\section*{Which sprint finishes the most work below a temperature limit?}

\textbf{Question.} An accelerator sits on a water-cooled cold plate and starts a long job at the coolant temperature, 300~K. Its temperature must not exceed 360~K. I describe it by one thermal node with an assumed resistance of 0.1~K/W to the coolant and an assumed heat capacity of 200~J/K. The power is proportional to the cube of the clock speed $f$, and there is no leakage. The job lasts 120~s, and work is counted in clock cycles.

I could run at the sustainable speed from the start, or run faster until the limit is reached and then slow down. Which speed profile completes the most cycles, and how much does it gain?

\bigskip
\textbf{Answer.} Start at $3/2$ of the sustainable speed $f_s$, let the speed fall exponentially with time constant $2\tau$, and hold $f_s$ once you reach it. Here $\tau$ is the thermal time constant. One node is enough to prove this in closed form.

\subsection*{The model}

Let $R$ be the thermal resistance, $C$ the heat capacity, $T_c$ the fixed coolant temperature and $T_m$ the limit. Define
\begin{equation}
\tau=RC,\qquad P_s=\frac{T_m-T_c}{R},\qquad
u=\frac{f}{f_s},\qquad \theta=\frac{T-T_c}{T_m-T_c}.
\end{equation}
The sustainable speed $f_s$ is the one that dissipates $P_s$, so the power at any speed is $P=P_su^3$. The heat balance $C\,dT/dt=P-(T-T_c)/R$ becomes
\begin{equation}
\tau\frac{d\theta}{dt}=u^3-\theta,\qquad \theta(0)=0,\qquad \theta\le 1 .
\end{equation}
The task is to maximise $\int_0^{t_h}u\,dt$, where $t_h$ is the length of the job. I take $u\ge0$ to be bounded and piecewise continuous, and I assume that the clock can reach every speed the solution asks for.

\subsection*{Finding the profile}

Suppose the node first reaches the limit at time $t_1$. Solving the heat balance gives
\begin{equation}
\theta(t_1)=\frac1\tau\int_0^{t_1}e^{-(t_1-s)/\tau}\,u(s)^3\,ds=1 .
\end{equation}
Heat released early counts for less, because more of it has flowed to the coolant by $t_1$. Maximise $\int_0^{t_1}u\,ds$ under this condition with a multiplier $\mu$. Stationarity requires
\begin{equation}
1=\frac{3\mu}{\tau}\,e^{-(t_1-s)/\tau}\,u(s)^2
\quad\Longrightarrow\quad u(s)=a\,e^{-s/(2\tau)} .
\end{equation}
The temperature during the sprint is then
\begin{equation}
\theta(t)=2a^3\left(e^{-t/\tau}-e^{-3t/(2\tau)}\right).
\end{equation}
After $t_1$, holding $\theta=1$ requires $u=1$. As a trial, join the two stages without a jump in speed, so that $e^{-t_1/(2\tau)}=1/a$. The temperature condition becomes $2(a-1)=1$, hence $a=3/2$ and
\begin{equation}
u(t)=
\begin{cases}
\frac32\,e^{-t/(2\tau)}, & 0\le t\le t_1,\\[2pt]
1, & t_1\le t\le t_h,
\end{cases}
\qquad t_1=2\tau\ln\frac32 .
\end{equation}
The initial power is $(3/2)^3P_s=\frac{27}{8}P_s$.

The limit is respected throughout. With $x=e^{-t/(2\tau)}$, the sprint temperature is $\theta=\frac{27}{4}(x^2-x^3)$, and $d\theta/dx=\frac{27}{4}x(2-3x)$ is negative for $x>2/3$. As $x$ falls from 1 to $2/3$, $\theta$ therefore rises steadily from 0 to 1, and it arrives with zero slope.

\subsection*{Why no other profile does better}

Let $y(t)$ be any rival speed, in units of $f_s$, whose temperature $\theta_y$ respects the limit. For $y\ge0$ and $u>0$,
\begin{equation}
u+\frac{y^3-u^3}{3u^2}-y=\frac{(y-u)^2(y+2u)}{3u^2}\ge0 .
\end{equation}
Integrate this with $u$ set to the profile above and $w=1/u^2$:
\begin{equation}
\int_0^{t_h}y\,dt\le\int_0^{t_h}u\,dt+\frac13\int_0^{t_h}w\,(y^3-u^3)\,dt .
\end{equation}
The weight $w$ equals $\frac49e^{t/\tau}$ up to $t_1$ and 1 afterwards, and it is continuous at $t_1$. Insert $y^3=\tau\,d\theta_y/dt+\theta_y$ and integrate by parts. Since $w-\tau\,dw/dt$ vanishes before $t_1$ and equals 1 after it, for $t_h\ge t_1$
\begin{equation}
\int_0^{t_h}w\,y^3\,dt=\tau\,\theta_y(t_h)+\int_{t_1}^{t_h}\theta_y\,dt\le\tau+t_h-t_1 .
\end{equation}
The profile $u$ attains this upper bound, so the last integral in the inequality for the work is at most zero. No rival completes more cycles. Equality requires $y=u$, apart from isolated instants. The result therefore holds for every job with $t_h\ge t_1$.

\subsection*{Your numbers}

The model gives $\tau=$ 20~s and $P_s=$ 600~W. The sprint ends at $t_1=$ 16.2~s, well inside your job of 120~s.

\begin{center}
\begin{tabular}{lcccc}
Instant & Time (s) & $f/f_s$ & Power (W) & Temperature (K)\\
\hline
start & 0 & 1.50 & 2025 & 300\\
half of the sprint & 8.11 & 1.22 & 1102 & 349.5\\
end of the sprint & 16.2 & 1 & 600.0 & 360
\end{tabular}
\end{center}

The sprint completes
\begin{equation}
f_s\int_0^{t_1}\frac32\,e^{-t/(2\tau)}\,dt=f_s\tau
\end{equation}
cycles in the time $t_1<\tau$. Compared with running at $f_s$ from the start, the gain is
\begin{equation}
\Delta W=f_s(\tau-t_1)=f_s\tau\left(1-2\ln\frac32\right).
\end{equation}
This equals 3.78~s of work at the sustainable speed, or 3.15\% of what constant $f_s$ completes in your job. A longer job does not increase $\Delta W$, because both schedules run at $f_s$ after $t_1$.

For comparison, hold $\frac32f_s$ until the limit is reached and then drop to $f_s$. The temperature obeys $\theta=\frac{27}{8}(1-e^{-t/\tau})$, so that sprint lasts $\tau\ln\frac{27}{19}$, or 7.03~s. Its gain is half of this time, 3.51~s of work at $f_s$, which is less than the optimum.

The sprint at constant $\frac32f_s$ leads at first, but the optimal sprint overtakes it and stays ahead. The curves show the work each schedule has gained over running at $f_s$ from the start, for $\tau=$ 20 s. Each becomes flat once its schedule has settled at $f_s$.

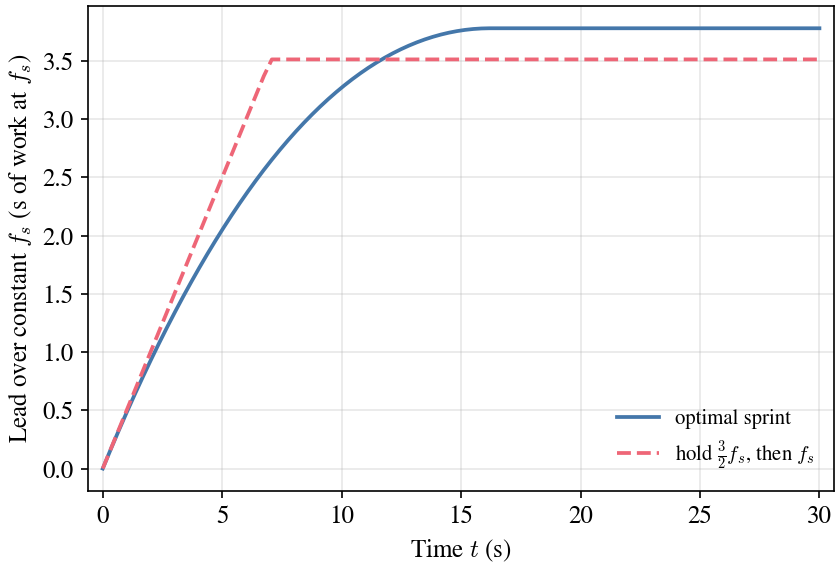

The energy balance closes as well. The optimal sprint dissipates $\frac{19}{12}P_s\tau=$ 19~kJ. Of this, $P_s\tau=$ 12~kJ is stored in the node, and $\frac{7}{12}P_s\tau=$ 7~kJ has gone to the coolant by $t_1$.

\subsection*{Comparison with a general power law}

Replace the cube by $P=P_su^n$ with $n>1$ and keep the other premises. Stationarity now gives $u^{n-1}\propto e^{-t/\tau}$. The continuous join requires $(n-1)(a-1)=1$, so
\begin{equation}
u(t)=\frac{n}{n-1}\,e^{-t/[(n-1)\tau]},\qquad
t_1=(n-1)\,\tau\ln\frac{n}{n-1},
\end{equation}
followed by $u=1$. The optimality proof carries over with $w=u^{-(n-1)}$ and the tangent inequality $y\le u+(y^n-u^n)/(nu^{n-1})$, which follows from the convexity of $y^n$. The sprint again completes $f_s\tau$ cycles, so the gain is $f_s(\tau-t_1)$ for each such $n$.

Setting $n=3$ returns the factor $3/2$, the decay time $2\tau$ and the initial power $\frac{27}{8}P_s$. With $n=2$ and the same $\tau$ and $P_s$, the start would be at $2f_s$, the sprint would last 13.9~s and the gain would be 6.14~s of work at $f_s$. In this one-node model the exponent of the power law fixes the shape of the sprint, and $\tau$ sets its time scale.